\section*{Solution: disilane loss in hydrogen-inhibited silane pyrolysis}

\textbf{Problem.} Silane pyrolyses homogeneously at constant temperature and volume through
\begin{equation}
\mathrm{SiH_4}\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\mathrm{SiH_2}+\mathrm{H_2},\qquad
\mathrm{SiH_2}+\mathrm{SiH_4}\underset{k_{-2}}{\overset{k_2}{\rightleftharpoons}}\mathrm{Si_2H_6}.
\end{equation}
The closed time-conversion law assumes $k_{-2}=0$. Locate this assumption, derive the first correction, and size it for 2\% silane in hydrogen at 1 atm and 850 K.

\textbf{Conventions.} $S,H,D,X$ are the concentrations of SiH$_4$, H$_2$, Si$_2$H$_6$ and SiH$_2$. Subscript 0 marks $t=0$, where $D_0=0$. The rate coefficients are constant, and disilane has no loss other than step $-2$.

\subsection*{(a) Where the assumption enters}
Setting $dX/dt=0$ makes the net rates of both steps equal to one rate $v$:
\begin{equation}
X=\frac{k_1S+k_{-2}D}{k_{-1}H+k_2S},\qquad
v=\frac{k_1k_2S^2-k_{-1}k_{-2}HD}{k_{-1}H+k_2S}.
\end{equation}
Since $dS/dt=-2v$ and $dH/dt=dD/dt=v$,
\begin{equation}
D=\tfrac12(S_0-S),\qquad H=H_0+\tfrac12(S_0-S).
\end{equation}
The assumption deletes the second term in the numerator of $v$. Integration then gives
\begin{equation}
2k_1k_2t_0=\left(k_2-\tfrac12k_{-1}\right)\ln\frac{S_0}{S}+k_{-1}\left(H_0+\tfrac12S_0\right)\left(\frac1S-\frac1{S_0}\right).
\end{equation}

\subsection*{(b) First correction}
Let $K=k_1k_2/(k_{-1}k_{-2})$ and $q=HD/(KS^2)$. With the reverse step kept,
\begin{equation}
2k_1k_2t=\int_S^{S_0}\frac{k_{-1}H+k_2s}{s^2(1-q)}\,ds,
\end{equation}
where $H$, $D$ and $q$ are taken at silane concentration $s$. For $q<1$, $1/(1-q)=1+q+\dots$, so the term of first order in $1/K$ is
\begin{equation}
2k_1k_2t_1=\frac1K\int_S^{S_0}\frac{(k_{-1}H+k_2s)HD}{s^4}\,ds .
\end{equation}
Put $\sigma=S/S_0$, $h=H_0/S_0$, $a=h+\tfrac12$ and $b=k_2/k_{-1}-\tfrac12$. Expanding the numerator in powers of $s$ and integrating gives
\begin{equation}
\begin{aligned}
\frac{2k_1k_2t_1}{k_{-1}}=\frac1{2K}\Big[&\tfrac{a^2}{3}(\sigma^{-3}-1)+\tfrac a2\left(b-\tfrac12-a\right)(\sigma^{-2}-1)\\
&-\left(\tfrac b2+ab-\tfrac a2\right)(\sigma^{-1}-1)+\tfrac b2\ln\tfrac1\sigma\Big].
\end{aligned}
\end{equation}
For small conversion $x=1-\sigma$, the leading terms of $2k_1k_2t_0/k_{-1}$ and $2k_1k_2t_1/k_{-1}$ are $(h+k_2/k_{-1})x$ and $\tfrac14(h+k_2/k_{-1})hx^2/K$. Hence
\begin{equation}
\boxed{\frac{t_1}{t_0}\simeq\frac14\,\frac{h\,x}{K}}
\end{equation}
The correction is positive: disilane decomposition lengthens the time to a given conversion. The ratio $k_2/k_{-1}$ cancels at this order.

\subsection*{(c) Size in the stated mixture}
With silane mole fraction $y$, $h=(1-y)/y=49$. Take assumed values $K=0.1$ and $k_2/k_{-1}=100$ at the stated temperature and pressure. At $x=0.1\%$:

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
$q$ at the end point & 0.245\\
$t_1/t_0$, boxed estimate & 12.2\%\\
$t_1/t_0$, closed form & 12.3\%\\
$(t-t_0)/t_0$, integral with full $1/(1-q)$ & 14.7\%
\end{tabular}
\end{center}

The net rate vanishes at $q=1$, that is, at
\begin{equation}
K(1-x)^2=\tfrac x2\left(h+\tfrac x2\right),
\end{equation}
which gives $x=0.405\%$. In this model the reverse step therefore caps the conversion at that value, whereas the law with $k_{-2}=0$ assigns a finite time to every $S>0$.

The relative lengthening $(t-t_0)/t_0$ of the time to a given conversion is plotted against $x$ for 2\% silane, with $K=0.1$ and $k_2/k_{-1}=100$ held fixed. The boxed estimate follows the full integral at small $x$ but continues as a straight line, while the full result climbs ever more steeply towards the cap at $x=0.405$\%.

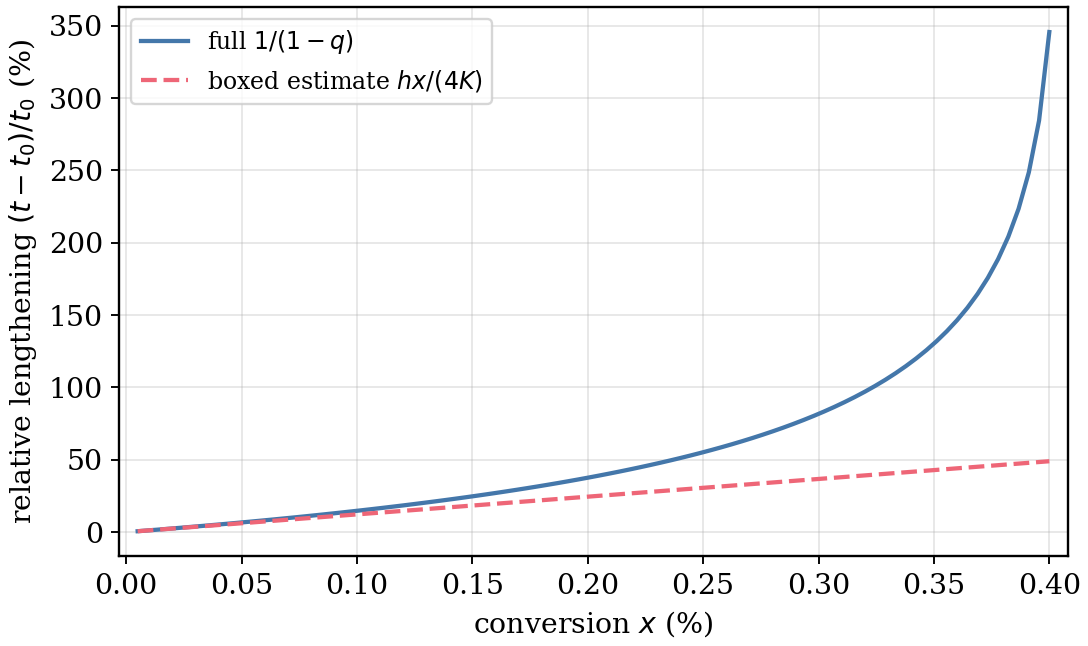

